# Finding the best guide thickness from two laser wafers

## The data

Two edge-emitting laser wafers have a GaAs guide of thickness $d$ between thick GaInP claddings. A thin quantum well of thickness $d_w=$ 8 nm sits at the centre of the guide, and $d$ includes the well. The vacuum wavelength is 980 nm. The wafers differ in $d$ alone, and both are read at the same carrier density in the well, so they share one material gain $g$.

The readings below were made for this exercise and are rounded as data are. $N$ is the effective index of the fundamental TE mode, and $G$ is its modal gain (for power, with losses already removed).

| Wafer | $d$ (nm) | $N$ | $G$ (cm⁻¹) |
|---|---|---|---|
| A | 60 | 3.243 | 40.9 |
| B | 320 | 3.417 | 56.4 |

Each gain has an independent relative standard error $\varepsilon=$ 2 %. The other entries are held fixed in the error analysis, except where a thickness error is introduced.

**Task.** Let $n_1$ and $n_2$ be the indices of guide and cladding. Infer $\mathrm{NA}=\sqrt{n_1^2-n_2^2}$ and $g$. Then find the guide thickness that gives the well its largest confinement factor $\Gamma$.

## The model

The photon energy, 1.27 eV, lies below the 1.42 eV gap of GaAs at 300 K (compiled value, Wing 2021). The model takes guide and cladding as lossless, with real indices. The well is thin enough that the field across it equals the central field $E(0)$, and the mode shape is that of the guide without the well.

Put $k_0=2\pi/\lambda$ and $q=k_0\,\mathrm{NA}$. With $x$ measured from the centre, the even TE mode is $\cos\kappa x$ in the guide and decays as $e^{-\gamma|x|}$ outside, where $\kappa^2+\gamma^2=q^2$. Continuity of the field and its slope gives $\gamma=\kappa\tan(\kappa d/2)$. With $u=\kappa d/2$, $0<u<\pi/2$, this becomes

$$V\equiv qd=\frac{2u}{\cos u},\qquad \gamma=q\sin u,\qquad w\equiv\frac{\gamma d}{2}=u\tan u .$$

The integral of the squared field is

$$\int E^2dx=\frac d2+\frac{\sin 2u}{2\kappa}+\frac{\cos^2u}{\gamma}=\frac d2+\frac1\gamma ,$$

because $\sin u\cos u/\kappa=\sin^2u/\gamma$. Since $E(0)=1$, the fraction of this integral inside the well is

$$\Gamma=\frac{2d_w}{d_\mathrm{eff}},\qquad d_\mathrm{eff}=d+\frac2\gamma=d\left(1+\frac1w\right).$$

**From $\Gamma$ to modal gain.** Take waves $e^{i(\beta z-\omega t)}$ with $\beta=k_0N$. To first order in $g$, gain adds $-in_wg/k_0$ to the squared index of the well, where $n_w$ is the well's real index. First-order perturbation theory shifts $\beta^2$ by $-ik_0n_wg\Gamma$. Since $G=-2\,\mathrm{Im}\,\beta$,

$$P\equiv NG=n_w g\,\Gamma .$$

We use an assumed $n_w=$ 3.6. It affects the inferred $g$, but not $\mathrm{NA}$.

## The inversion

The ratio of the two values of $P$ removes $g$, $n_w$ and $d_w$:

$$\rho=\frac{P_A}{P_B}=\frac{d_{\mathrm{eff},B}}{d_{\mathrm{eff},A}} .$$

The data give $\rho=$ 0.688. To see that this fixes $q$, write $d_\mathrm{eff}=D(V)/q$ with $D=V(1+1/w)=V+2/\sin u$, and define the logarithmic slope

$$s=\frac{d\ln D}{d\ln V}=\frac{w}{1+w}-\frac{u\cot u}{(1+w)^2}.$$

As $u$ grows, $w$ grows and $u\cot u$ falls, so $s$ rises with $V$. It runs from $-1$ at $V\to0$ to $1$ at $V\to\infty$. Hence $d\ln\rho/d\ln q=s_B-s_A>0$ for $d_B>d_A$, and at most one $q$ fits the ratio.

The solution needs a search in one variable:

1. Choose a trial $u_B$. It gives $w_B=u_B\tan u_B$ and $q=2u_B/(d_B\cos u_B)$.
2. Get $w_A$ from $1+1/w_A=(d_B/d_A)(1+1/w_B)/\rho$.
3. Get $u_A$ from $u_A^2=(qd_A/2)^2-w_A^2$.
4. Vary $u_B$ until $u_A\tan u_A=w_A$.

The search ends at $u_B=$ 0.915 and $u_A=$ 0.271, which gives

- $\mathrm{NA}=q/k_0=$ 1.46;
- $d_\mathrm{eff}=$ 856 nm for A and 589 nm for B;
- $g=P_A d_{\mathrm{eff},A}/(2d_wn_w)=$ 1970 cm⁻¹.

The first odd TE mode appears at $V=\pi$. Wafer B has $V=$ 3.00, below this limit, and A has a smaller $V$. In the model, both guides therefore carry a single TE mode.

## The optimum thickness

At fixed $q$, $\Gamma$ is largest where $D$ is least. Since $s$ rises through zero once, the minimum is unique. Setting $s=0$ gives

$$\tan^2u\,(1+u\tan u)=1 .$$

The root is $u=$ 0.677, so $V_\mathrm{opt}=$ 1.74 and $D_\mathrm{min}=$ 4.93. Thus

$$d_\mathrm{opt}=\frac{V_\mathrm{opt}}{k_0\mathrm{NA}},\qquad \Gamma_\mathrm{max}=\frac{2d_wk_0\mathrm{NA}}{D_\mathrm{min}} .$$

For the inferred $\mathrm{NA}$, $d_\mathrm{opt}=$ 185 nm and $\Gamma_\mathrm{max}=$ 3.05 %. Wafer A is thinner than the optimum and spreads its mode into the cladding. Wafer B is thicker and spreads its mode within the guide.

The confinement factor climbs steeply to a single maximum at $d_\mathrm{opt}$ and falls more gently beyond it, with the two wafers on opposite sides. The curve gives $\Gamma$ against $d$ at the inferred $\mathrm{NA}=$ 1.46, with $d_w=$ 8 nm and $\lambda=$ 980 nm held fixed. The points mark the inferred $\Gamma$ of the wafers and lie on the curve by construction, since the two gains were used to find $\mathrm{NA}$ and $g$.

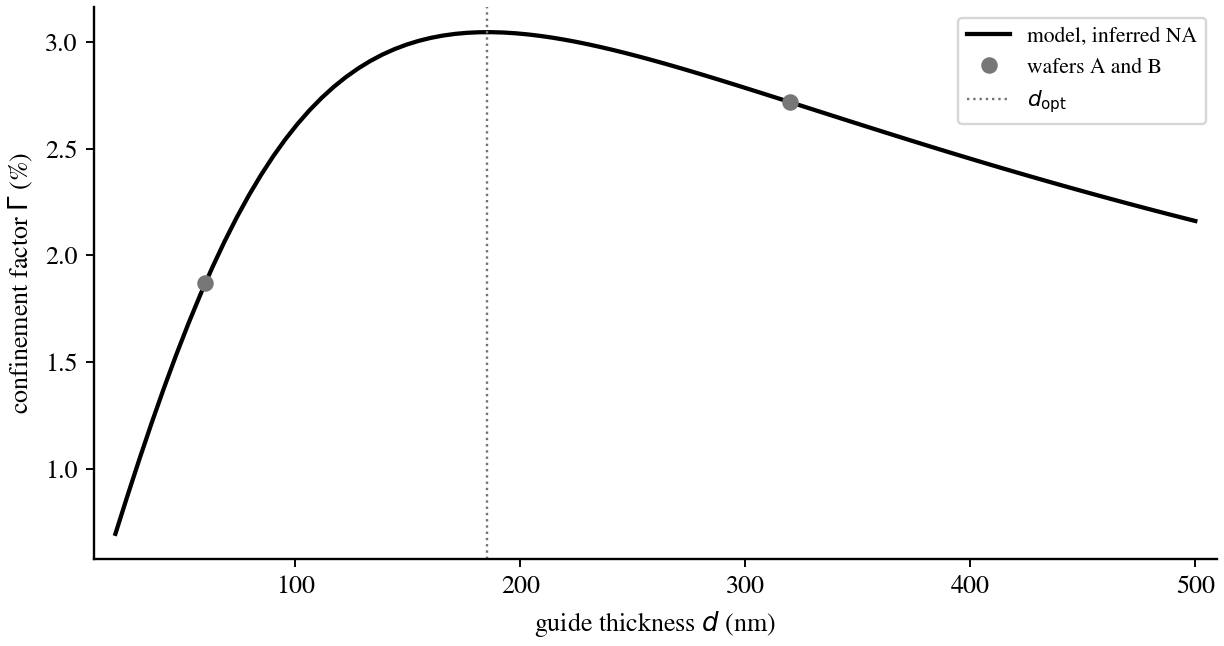

## How the errors carry through

Let $\delta$ denote a small relative change, and let $\varepsilon_A,\varepsilon_B$ be the relative errors of the two gains. From $P_i=2n_wgd_wq/D(qd_i)$,

$$\varepsilon_i=\delta g+(1-s_i)\,\delta q,\qquad i=A,B .$$

Solving the pair gives

$$\delta q=\frac{\varepsilon_A-\varepsilon_B}{s_B-s_A},\qquad
\delta g=\frac{(1-s_A)\varepsilon_B-(1-s_B)\varepsilon_A}{s_B-s_A}.$$

Here $s_A=$ −0.773 and $s_B=$ 0.397. The largest index-weighted gain, $P_\mathrm{max}=n_wg\Gamma_\mathrm{max}$, is proportional to $gq$, so

$$\delta P_\mathrm{max}=\frac{s_B\varepsilon_A-s_A\varepsilon_B}{s_B-s_A}.$$

Adding independent errors in quadrature gives:

| Quantity | Value | Relative standard error (%) |
|---|---|---|
| $\mathrm{NA}$ | 1.46 | 2.4 |
| $d_\mathrm{opt}$ (nm) | 185 | 2.4 |
| $\Gamma_\mathrm{max}$ (%) | 3.05 | 2.4 |
| $g$ (cm⁻¹) | 1970 | 3.2 |
| $P_\mathrm{max}$ (cm⁻¹) | 216 | 1.5 |

$P_\mathrm{max}$ is known better than either gain reading. Because $s_A<0<s_B$, its error is a weighted mean of $\varepsilon_A$ and $\varepsilon_B$ with positive weights. The errors of $g$ and $q$ partly cancel in their product.

**A common thickness error.** Suppose all thicknesses, including $d_w$, are multiplied by $1+\eta$. The equations then hold with $q$ divided by $1+\eta$. The inferred $\mathrm{NA}$ falls by this factor and $d_\mathrm{opt}$ rises by it, while $g$, $\Gamma_\mathrm{max}$ and $P_\mathrm{max}$ stay the same.

## A check without the gains

The effective indices give a second estimate of $\mathrm{NA}$. From $\beta^2=k_0^2n_2^2+\gamma^2$ we have $N^2=n_2^2+\mathrm{NA}^2\sin^2u$, and subtraction removes $n_2$:

$$N_B^2-N_A^2=\mathrm{NA}^2\left(\sin^2u_B-\sin^2u_A\right).$$

Here each $u$ must satisfy $k_0d\,\mathrm{NA}=2u/\cos u$ for its own wafer. Solving these equations gives $\mathrm{NA}=$ 1.45. It differs from the value found from the gains by less than that value's standard error, so the two readings of the mode agree within the stated gain error.